MINIMUM-ENERGY SUPPLY OF A SUBTHRESHOLD INVERTER CHAIN

1. Model: two inverters in series

Each inverter output carries a capacitance C_g to ground. The supply is V. One operation is one input edge, rising or falling. Two inverters are the shortest chain in which every edge costs the same: the two outputs move in opposite directions, so exactly one of them rises per edge. With one inverter the output would rise on every second edge.

Premises:

(a) Subthreshold current, for both transistor types and independent of drain voltage:
I = I₀ exp[(V_GS − V_T)/s], s = n k T/q, 0 ≤ V_GS ≤ V ≤ V_T.
V_GS and V_T are magnitudes, q is the elementary charge, and n, I₀ and V_T do not depend on V.
Hence I_on = I₀ exp[(V − V_T)/s], I_off = I₀ exp(−V_T/s), and I_on/I_off = exp(V/s).

(b) An inverter switches when its input crosses V/2. From then on a net current I_on moves its output from rail to rail.

(c) In addition, each inverter passes I_off from supply to ground throughout the period.

(d) The period is m stage delays, with m held fixed when V changes. The second inverter starts one delay after the first and needs two delays for its full swing, so m ≥ 3.

2. Energy per operation

Stage delay, from rail to half swing:
t_d = C_g (V/2)/I_on = C_g V/(2 I_on).

Switching: the rising output draws charge C_g V from the supply, hence energy C_g V². The falling output draws no switching charge from it.

Leakage: two inverters, power V I_off each, integrated over m t_d:
E_leak = 2 I_off V · m C_g V/(2 I_on) = m C_g V² exp(−V/s).

Sum:
E = C_g V² [1 + m exp(−V/s)].

This is the general form
E = V² [C + K exp(−V/s)]
with C = C_g, K = m C_g, K/C = m.

Longer chain: take N inverters, N even, m ≥ N + 1. Each edge makes N/2 outputs rise, and N inverters leak. Then C = N C_g/2 and K = N m C_g/2. The ratio K/C = m is unchanged, so the two-inverter model has the same stationary supplies as the long chain.

3. Stationary points

Put u = V/s and E = C s² f(u), with f = u²(1 + m e^(−u)) and m = K/C. Then
f′ = u [2 − m (u − 2) e^(−u)].

For u > 0, f′ = 0 requires
(u − 2) e^(−u) = 2/m.

Set w = 2 − u. Then −w e^(w−2) = 2/m, that is
w e^w = −2e²/m.

The solutions are w = W(−2e²/m), with W the Lambert function, so
V = s [2 − W(−2e² C/K)].

Existence: h(u) = (u − 2) e^(−u) has h′ = (3 − u) e^(−u). It rises up to u = 3, where h = e^(−3), then falls towards zero. Two distinct solutions therefore need 2/m < e^(−3):
K/C > 2e³ = 40.17.

In whole numbers of delays, m = 40 gives no minimum and m = 41 gives one. At K/C = 2e³ the two points merge at u = 3. There f′ touches zero without changing sign, so there is no minimum.

4. Which branch

Branch W₀ has w > −1, so 2 < u < 3. Branch W₋₁ has w < −1, so u > 3.

At a stationary point m e^(−u) = 2/(u − 2), which gives
f″ = 2u(u − 3)/(u − 2).

This is negative on W₀ (maximum) and positive on W₋₁ (minimum). Result:

V_min = s [2 − W₋₁(−2e² C/K)], for K > 2e³ C and V_min < V_T.

The minimum is local. The formula gives E → 0 for V → 0, and the maximum on W₀ separates that limit from V_min.

5. Energy at the minimum

Inserting m e^(−u) = 2/(u − 2) into E:
E_min = C V_min² u/(u − 2), u = V_min/s.
Leakage/switching = 2/(u − 2).
Leakage/total = 2/u.

Since u > 3, leakage takes less than 2/3 of the total at the minimum.

6. Numbers

Given: T = 300 K, n = 1.4, K/C = m = 1000. Assumed for the model: C_g = 1 fF.

s = 36.19 mV
Argument of W: −2e²/m = −0.01478

Maximum, branch W₀:
W₀ = −0.01500
u = 2.015
V = 72.9 mV
E = 0.714 fJ

Minimum, branch W₋₁:
W₋₁ = −6.008
u = 8.008
V_min = 289.8 mV
Switching energy = 0.0840 fJ
Leakage energy = 0.0280 fJ
E_min = 0.112 fJ
Leakage/total = 0.250

Comparison: numerical minimisation of the circuit energy, with I_on and I_off inserted separately and no Lambert function used, gives V_min = 289.8 mV.

C_g sets the energy scale and cancels from V_min.

How do switching and leakage together produce the minimum at V_min? The plot shows both energies and their sum E against the supply V, for T = 300 K, n = 1.4, m = 1000 and C_g = 1 fF, up to an assumed threshold V_T = 0.45 V. Beyond the maximum the falling leakage energy pulls the total down, until at V_min the rising switching energy takes over; towards V = 0 the total falls to zero, so the minimum is only local.

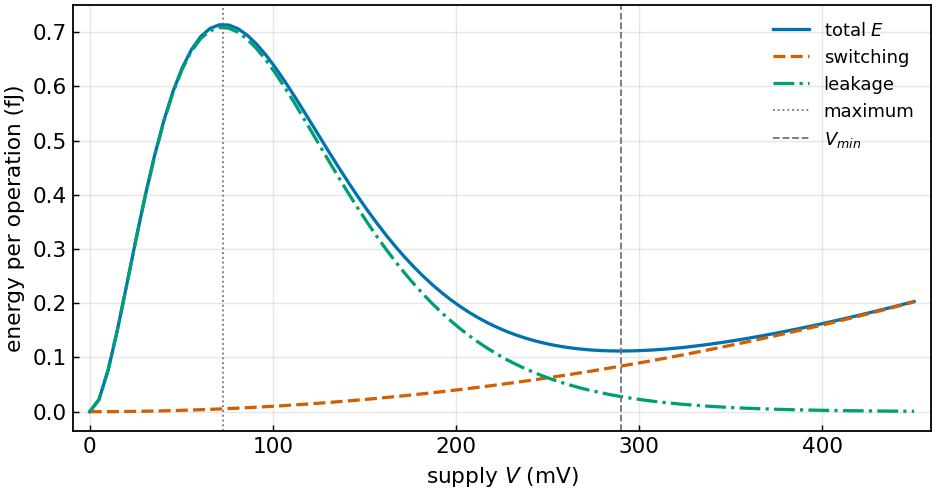

7. A case without the Lambert function

Read the stationary condition backwards:
m = 2e^u/(u − 2).

Choose u = 8. Then m = e⁸/3 = 993.7, and the minimum lies at V = s u = 289.5 mV.

The slope follows from the same relation:
dm/du = m (u − 3)/(u − 2), so dV_min/d(ln m) = s (u − 2)/(u − 3).

It is positive for u > 3: a longer period, counted in stage delays, raises V_min. The given m exceeds e⁸/3, so its V_min must lie above this supply, as the value in section 6 does. At that minimum the slope is 43.4 mV per unit of ln m.

8. Threshold voltage

V_T enters I_off through exp(−V_T/s) and the period through exp(+V_T/s). The product I_off · m t_d does not contain it. I₀ cancels in the same way.

Test at V = V_min with assumed I₀ = 1000 nA and two assumed thresholds, both above V_min:

V_T = 0.35 V
I_off = 63.1 pA
period = 764 ns
leakage energy = 0.0280 fJ

V_T = 0.45 V
I_off = 3.98 pA
period = 1.21 × 10⁴ ns
leakage energy = 0.0280 fJ

The higher threshold divides the off current by 15.8 and multiplies the period by the same factor. Energy and V_min stay put; speed pays.

If the period were fixed in seconds instead of in stage delays, E_leak would be proportional to I_off and this cancellation would be lost. The independence from V_T thus rests on premise (d) together with subthreshold operation, V ≤ V_T.

9. Summary

Two inverters with a period of m stage delays realise the general energy function with K/C = m. The minimum lies on W₋₁ at u > 3, exists for m > 2e³, and depends on s and K/C alone as long as V_min < V_T.